# Moist hydrogen over a germanium-like layer: what shifts the oxidation threshold?

**Question.** An epitaxial layer sits at 650 °C in hydrogen at a total pressure of 100 kPa, of which 1 kPa is water vapour. I change one condition at a time: temperature, total pressure (in two ways), oxide activity, oxide stability. Which way does each change push the layer, towards oxide or away from it, and by how much?

## Model and conventions

I treat a model solid M, standing for the germanium layer, with one oxide MO₂. The gas holds H₂, H₂O and possibly an inert diluent, all ideal. Volatile suboxides are left out of the model. M and MO₂ are pure unless I say otherwise, and their Gibbs energies are taken as independent of pressure. The gas flow is large enough to hold the gas composition fixed at the surface.

The reaction, per mole of M, is

$$\mathrm{M + 2\,H_2O \rightleftharpoons MO_2 + 2\,H_2}.$$

Formation quantities refer to solid M and to gaseous H₂ and O₂ at the reaction temperature, with each gas at the standard pressure $p^\circ$. Water is gaseous. My assumed formation data, held constant over all temperatures used here, are:

| | $\Delta_f H^\circ$ (kJ/mol) | $\Delta_f S^\circ$ (J/(mol K)) |
|---|---|---|
| MO₂ | −580 | −190 |
| H₂O | −247 | −55 |

All numbers below therefore belong to the model.

## The threshold

Let $\xi$ be the extent of reaction. The amounts of gas are $n_w=a-2\xi$ for water, $n_h=b+2\xi$ for hydrogen and $d$ for the diluent. Their sum $N=a+b+d$ does not depend on $\xi$. Each gas has the chemical potential $\mu_i=\mu_i^\circ+RT\ln[n_iP/(Np^\circ)]$. When I differentiate the total Gibbs energy at fixed $T$ and $P$, the terms $-2RT$ and $+2RT$ from the logarithms cancel, and so do $P$, $p^\circ$ and $N$:

$$\frac{\partial G}{\partial \xi}=\Delta G^\circ-2RT\ln r,\qquad r=\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}=\frac{n_w}{n_h}.$$

The elements have zero formation energy, so

$$\Delta G^\circ=\Delta_fG^\circ(\mathrm{MO_2})-2\,\Delta_fG^\circ(\mathrm{H_2O})=\Delta H^\circ-T\Delta S^\circ .$$

Oxidation lowers $G$ when the derivative is negative, that is, when $r>r^*$ with

$$r^*=\exp\!\left(\frac{\Delta G^\circ}{2RT}\right).$$

For $r<r^*$ the oxide is reduced; at $r=r^*$ the two solids coexist.

For the starting point I get $\Delta H^\circ=$ −86 kJ/mol, $\Delta S^\circ=$ −80 J/(mol K) and $\Delta G^\circ=$ −12.1 kJ/mol. The threshold is $r^*=$ 0.453. The gas has $r=$ 0.0101, which is below it, so the layer stays free of oxide.

## Change 1: cool the layer to 600 °C

**Reasoning.** The reaction is exothermic, so cooling favours its product side. Less water is then needed to stabilise the oxide: $r^*$ must fall. The gas ratio $r$ stays put, so the margin shrinks.

**Calculation.** With constant $\Delta H^\circ$ and $\Delta S^\circ$,

$$\frac{d\ln r^*}{dT}=-\frac{\Delta H^\circ}{2RT^2}>0 .$$

Integrating between the two temperatures gives $r^*=$ 0.329, a drop of 27.4 percent. The gas is still too dry to oxidise the layer.

How far can I cool before that changes? Setting $r^*(T_x)=r$ gives

$$T_x=\frac{\Delta H^\circ}{\Delta S^\circ+2R\ln r},$$

which is 550 K, or 277 °C. Below this temperature the same moist hydrogen makes the oxide stable. During cool-down I would have to dry the gas before the layer reaches $T_x$.

## Change 2: lower the total pressure to 10 kPa at fixed composition

**Reasoning.** Two moles of gas are consumed and two are produced. Expansion therefore favours neither side.

**Calculation.** Both partial pressures scale with $P$, so $r$ remains 0.0101. The pressure has cancelled from $r^*$, which remains 0.453. The effect is zero. Diluting the ready-mixed moist gas with argon gives the same zero, because $d$ has cancelled as well.

## Change 3: lower the total pressure, but keep the water pressure

Now I suppose that a moisture source holds $p_{\mathrm{H_2O}}$ at 1 kPa while I pump away hydrogen.

**Reasoning.** The threshold cannot move, but the gas can. Water keeps its pressure and hydrogen loses its own, so $r$ rises towards the oxide side. It rises by more than the factor by which $P$ falls, because the fixed water pressure takes a growing share of the total.

**Calculation.** Without a diluent,

$$r=\frac{p_{\mathrm{H_2O}}}{P-p_{\mathrm{H_2O}}}.$$

At 10 kPa this is 0.111, larger than before by a factor of 11, while $P$ fell by a factor of 10. The layer is still safe. The crossing $r=r^*$ lies at

$$P_x=p_{\mathrm{H_2O}}\left(1+\frac{1}{r^*}\right),$$

which is 3.21 kPa. At 2 kPa the ratio is 1, and the oxide is stable.

Changes 2 and 3 turn the same knob with different outcomes. Pressure independence belongs to $r^*$; whether $r$ shares it depends on what I hold fixed.

Total pressure $P$ is varied in the plot at a fixed 650 °C, once with the water pressure held at 1 kPa and once with the starting composition held fixed. Both curves start from the same gas at 100 kPa. As $P$ falls, the curve for fixed water pressure climbs and crosses the threshold $r^*$ at $P_x=$ 3.21 kPa, while the curve for fixed composition stays level below it.

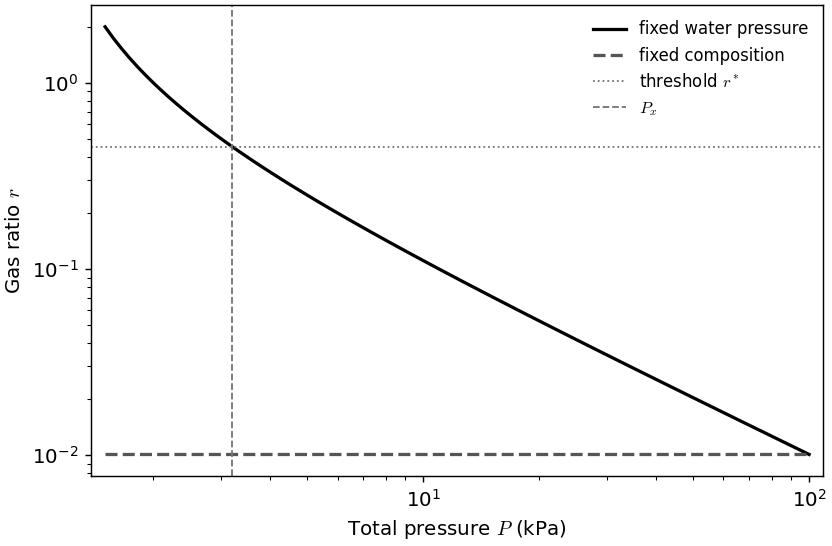

## Change 4: dissolve the oxide at activity 0.25

Here MO₂ forms in a large reservoir of a mixed oxide. Its activity $a_{\mathrm{ox}}$, relative to pure MO₂, is an assumed value, and the other oxide components do not react.

**Reasoning.** Dissolution lowers the chemical potential of the product. Oxidation becomes easier and $r^*$ falls. Two water molecules share the gain, so I expect a square root.

**Calculation.** Adding $RT\ln a_{\mathrm{ox}}$ to $\Delta G^\circ$ gives

$$r^*(a_{\mathrm{ox}})=r^*(1)\sqrt{a_{\mathrm{ox}}}.$$

The threshold becomes 0.227, half its former value. To bring it down to the ratio in the gas, the activity would have to reach $(r/r^*)^2=$ 4.97 × 10⁻⁴.

## Change 5: form a less stable oxide

I replace the oxide by a second form whose Gibbs energy is higher by an assumed $\delta=$ 10 kJ/mol.

**Reasoning.** A product of higher Gibbs energy needs a wetter gas, so $r^*$ rises. This is the one change in my list that moves the layer further from oxidation.

**Calculation.** The threshold is multiplied by $\exp[\delta/(2RT)]=$ 1.92 and becomes 0.869. This is the threshold for forming the second form from M; the first form keeps its lower one.

## Summary

The layer oxidises when the last number exceeds 1.

| Condition | $r$ | $r^*$ | $r/r^*$ |
|---|---|---|---|
| Start | 0.0101 | 0.453 | 0.0223 |
| Cooled to 600 °C | 0.0101 | 0.329 | 0.0307 |
| 10 kPa, fixed composition | 0.0101 | 0.453 | 0.0223 |
| 10 kPa, fixed water pressure | 0.111 | 0.453 | 0.245 |
| 2 kPa, fixed water pressure | 1 | 0.453 | 2.21 |
| Oxide activity 0.25 | 0.0101 | 0.227 | 0.0446 |
| Less stable oxide | 0.0101 | 0.869 | 0.0116 |

Of these conditions, the one that crosses the line is the low total pressure of 2 kPa with the water pressure held fixed.